# Two gliding arms that relax a strained silicon film

A (001) silicon film of thickness $h=$ 20 nm lies on a relaxed Si$_{0.8}$Ge$_{0.2}$ virtual substrate. It contains $\rho=$ 10⁵ threading arms per cm². When an arm glides, it leaves a misfit dislocation at the interface, and that line relieves strain. Two arms are enough to derive the relaxation law for a film with equal initial strains and equal numbers of arms gliding along the two in-plane ⟨110⟩ directions.

**Conventions.** The axes $x$ and $y$ lie along the two in-plane ⟨110⟩ directions, and $z$ is the film normal. Tensile strain is positive. The elastic strains $\varepsilon_x$ and $\varepsilon_y$ are averages over the film. The length $b_\text{eff}$ is the in-plane component of the Burgers vector perpendicular to the misfit line.

**Premises.**

- The substrate is rigid, and temperature and thickness are constant.
- Arms are not blocked, multiplied, annihilated or lost at an edge, so $\rho$ is constant.
- Each arm responds to the mean film stress.
- At equal strains $\varepsilon_x=\varepsilon_y=\varepsilon$, every arm glides at $v=k(\varepsilon-\varepsilon_\text{eq})$. Here $\varepsilon_\text{eq}$ is the strain at which the driving force vanishes for this thickness.

## Step 1: Build the smallest cell

Give each cell an area $A_c$ and two arms. Arm A glides along $x$, and arm B glides along $y$. Repeating the cell over the film gives

$$\rho=\frac{2}{A_c}.$$

The cell is a share of area, not a fence: when an arm leaves one cell, an equivalent arm enters it from a neighbour. Neighbouring cells carry opposite screw components, so the mean in-plane shear is zero.

**Pause and predict.** Arm A moves a distance $L$ along $x$. Which strain does it relieve, and does the film thickness matter?

The misfit line lies along $x$, so its edge component relieves $\varepsilon_y$. The swept part of the slip plane, projected onto the plane normal to $y$, has area $Lh$. The slip across it is $b_\text{eff}$ along $y$. Averaging over the cell volume $A_ch$ gives the plastic strain

$$\Delta\varepsilon_y^\text{pl}=\frac{b_\text{eff}Lh}{A_ch}=\frac{b_\text{eff}L}{A_c}=\frac{b_\text{eff}\,\rho L}{2}.$$

The thickness cancels. The rigid substrate fixes the sum of elastic and plastic strain, so the elastic strain falls by this amount. Arm B does the same for $\varepsilon_x$.

The factor $1/2$ has a direct meaning: half of the arms serve each strain component.

## Step 2: Write the equation of motion

Start with equal strains, $\varepsilon_x=\varepsilon_y=\varepsilon_0$. The two arms then have equal speeds, and the strains stay equal.

**Pause and predict.** If the excess strain $\varepsilon-\varepsilon_\text{eq}$ is halved, what happens to the rate of relaxation?

Differentiate the relief from Step 1 and insert the glide law:

$$\frac{d\varepsilon}{dt}=-\frac{b_\text{eff}\,\rho}{2}\,v=-\Gamma(\varepsilon-\varepsilon_\text{eq}),\qquad \Gamma=\frac{b_\text{eff}\,\rho k}{2}.$$

The rate is halved too. The solution is therefore an exponential:

$$\boxed{\varepsilon(t)-\varepsilon_\text{eq}=(\varepsilon_0-\varepsilon_\text{eq})\,e^{-b_\text{eff}\rho kt/2}}$$

The distance covered by each arm follows from the strain it has relieved:

$$L(t)=\frac{2[\varepsilon_0-\varepsilon(t)]}{b_\text{eff}\,\rho},\qquad L_\infty=\frac{2(\varepsilon_0-\varepsilon_\text{eq})}{b_\text{eff}\,\rho}.$$

The mobility coefficient $k$ sets the time needed but drops out of the final distance $L_\infty$.

## Step 3: Put in numbers

The model uses four assumed parameters:

- $b_\text{eff}=$ 0.19 nm
- $\varepsilon_0=$ 0.75 %
- $\varepsilon_\text{eq}=$ 0.5 % at the stated thickness
- $k=$ 0.1 cm/s at the annealing temperature

They give an initial arm speed of 2.50 × 10⁻⁴ cm/s and a rate $\Gamma=$ 9.50 × 10⁻⁵ s⁻¹. The time constant is $1/\Gamma=$ 1.05 × 10⁴ s, and half of the excess strain is gone after $\ln 2/\Gamma=$ 7300 s.

| $\Gamma t$ | Strain $\varepsilon$ (%) | Travel $L$ (cm) |
|---|---|---|
| 0 | 0.75 | 0 |
| 1 | 0.592 | 1.66 |
| 2 | 0.534 | 2.28 |
| ∞ | 0.5 | 2.63 |

For an anneal of 3600 s, the strain falls to 0.678 %, while each arm travels 0.762 cm.

**Pause and predict.** Suppose the thread density were ten times larger, with the other parameters unchanged. How would the time constant and the final travel change?

Both would be ten times smaller, because $1/\Gamma$ and $L_\infty$ are each proportional to $1/\rho$. The total misfit length per area, $\rho L_\infty$, would stay the same.

Anneal time $t$ is varied in the plot of the strain $\varepsilon$, which compares $\rho=$ 10⁵ cm⁻² with a density ten times larger, at fixed $b_\text{eff}=$ 0.19 nm, $\varepsilon_0=$ 0.75 %, $\varepsilon_\text{eq}=$ 0.5 % and $k=$ 0.1 cm/s. Both curves start at $\varepsilon_0$ and approach the same $\varepsilon_\text{eq}$, but the film with more arms reaches any given strain in between in one tenth of the time.

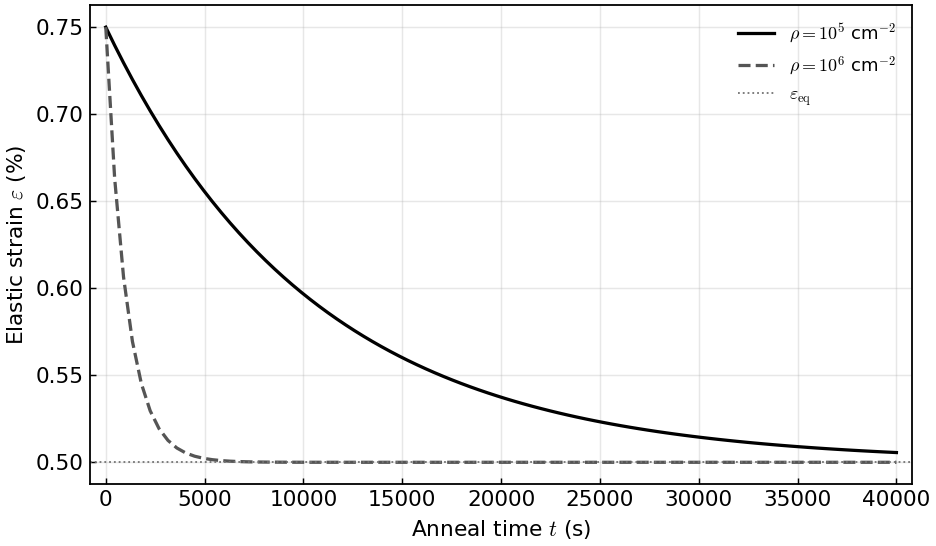

## Step 4: See what "not blocked" demands

Arm A runs across the misfit lines left by the B arms. When every arm has travelled $\ell$, these lines have a mean density $\rho\ell/2$ per unit length along $x$.

**Pause and predict.** Does the number of crossings grow in proportion to the travel, or faster?

It grows faster, because the lines become denser as the arm advances. At this mean density, the number of crossings per arm is

$$N_\times=\int_0^{L_\infty}\frac{\rho\ell}{2}\,d\ell=\frac{\rho L_\infty^2}{4}.$$

In the model this is 1.73 × 10⁵ crossings per arm. The premise of unblocked glide must hold at each of them if the film is to follow the exponential down to $\varepsilon_\text{eq}$.

## Step 5: Test the equal-strain solution

Equal strains reduced the problem to one equation. To see whether a small difference between $\varepsilon_x$ and $\varepsilon_y$ would grow, let the strains differ.

When arm A advances by $\delta$, the film stress does work $\sigma_y b_\text{eff}h\delta$. Its driving stress is therefore $\sigma_y$. With cubic elasticity and a free surface, $\sigma_z=0$, Hooke's law along the ⟨110⟩ axes becomes

$$\sigma_y=P\varepsilon_y+Q\varepsilon_x,$$

$$P,Q=\frac{C_{11}+C_{12}}{2}\pm C_{44}-\frac{C_{12}^2}{C_{11}},$$

with the upper sign for $P$. Exchanging $x$ and $y$ gives $\sigma_x$.

Extend the glide law by making the speed linear in the driving stress, sign included, with the same threshold as before:

$$v_A=k\left[\frac{P\varepsilon_y+Q\varepsilon_x}{P+Q}-\varepsilon_\text{eq}\right].$$

At equal strains this returns the original law. Define the excess strains $u_i=\varepsilon_i-\varepsilon_\text{eq}$. Step 1 then gives

$$\frac{d}{dt}\begin{pmatrix}u_y\\u_x\end{pmatrix}=-\frac{\Gamma}{P+Q}\begin{pmatrix}P&Q\\Q&P\end{pmatrix}\begin{pmatrix}u_y\\u_x\end{pmatrix}.$$

**Pause and predict.** Which two combinations of $u_x$ and $u_y$ evolve independently?

They are the sum and the difference:

$$u_y+u_x\propto e^{-\Gamma t},\qquad u_y-u_x\propto e^{-\chi\Gamma t},$$

$$\chi=\frac{P-Q}{P+Q}=\frac{2C_{44}}{C_{11}+C_{12}-2C_{12}^2/C_{11}}.$$

Take the bulk silicon constants $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa (compiled values, Oses 2018, temperature not stated). They give $\chi=$ 0.882. Since $\chi$ is positive, a difference between the strains decays. Since $\chi$ is below 1, it decays more slowly than the mean excess.

An initially equal pair has zero difference, and the difference remains zero. The boxed law is thus an exact solution of the two-strain model.

## Step 6: Compare with a film of many arms

Now place any number of arms in a large area, with a fraction $f$ gliding along $x$ and the rest along $y$. Let their mean travels be $L_A$ and $L_B$. The same slip count gives

$$\Delta\varepsilon_y^\text{pl}=b_\text{eff}\,\rho fL_A,\qquad \Delta\varepsilon_x^\text{pl}=b_\text{eff}\,\rho(1-f)L_B.$$

With the overall mean travel $\bar L=fL_A+(1-f)L_B$, the average relief is

$$\frac{\Delta\varepsilon_x^\text{pl}+\Delta\varepsilon_y^\text{pl}}{2}=\frac{b_\text{eff}\,\rho\bar L}{2}.$$

This travel relation holds for any $f$. For $f=1/2$ and equal initial strains, the equations of motion are those of the two-arm cell, so the many-arm film follows the same exponential.

**Pause and predict.** If $f\ne1/2$, does the mean strain still follow that exponential?

Let both excess strains start at $u_0$, and let $\bar u=(u_x+u_y)/2$. Multiplying the rate for $u_y$ by $2f$ and the rate for $u_x$ by $2(1-f)$ gives, at $t=0$,

$$\dot{\bar u}=-\Gamma u_0,\qquad \ddot{\bar u}=\Gamma^2u_0\left[1+\chi(2f-1)^2\right].$$

The initial slope is unchanged, but the curvature is larger. The mean excess therefore starts to lag behind the balanced exponential at second order in time.

For $f=3/4$ and the same anneal of 3600 s, the remaining fraction of the mean excess is 0.7197. The balanced film retains 0.7103.

## Check yourself

**Question.** A film starts with equal strains and has equal numbers of arms in the two sets. You know $\rho$, $b_\text{eff}$ and the mean travel $L$, but not $k$. Can you find the strain relieved? Can you find the time taken?

**Answer.** The strain relieved is $b_\text{eff}\rho L/2$, which does not require $k$. The time does require it. For $L<L_\infty$, combining the travel relation with the exponential gives

$$t=-\frac{2}{b_\text{eff}\,\rho k}\ln\left(1-\frac{L}{L_\infty}\right).$$

Geometry links travel to strain, and the glide law links strain to time.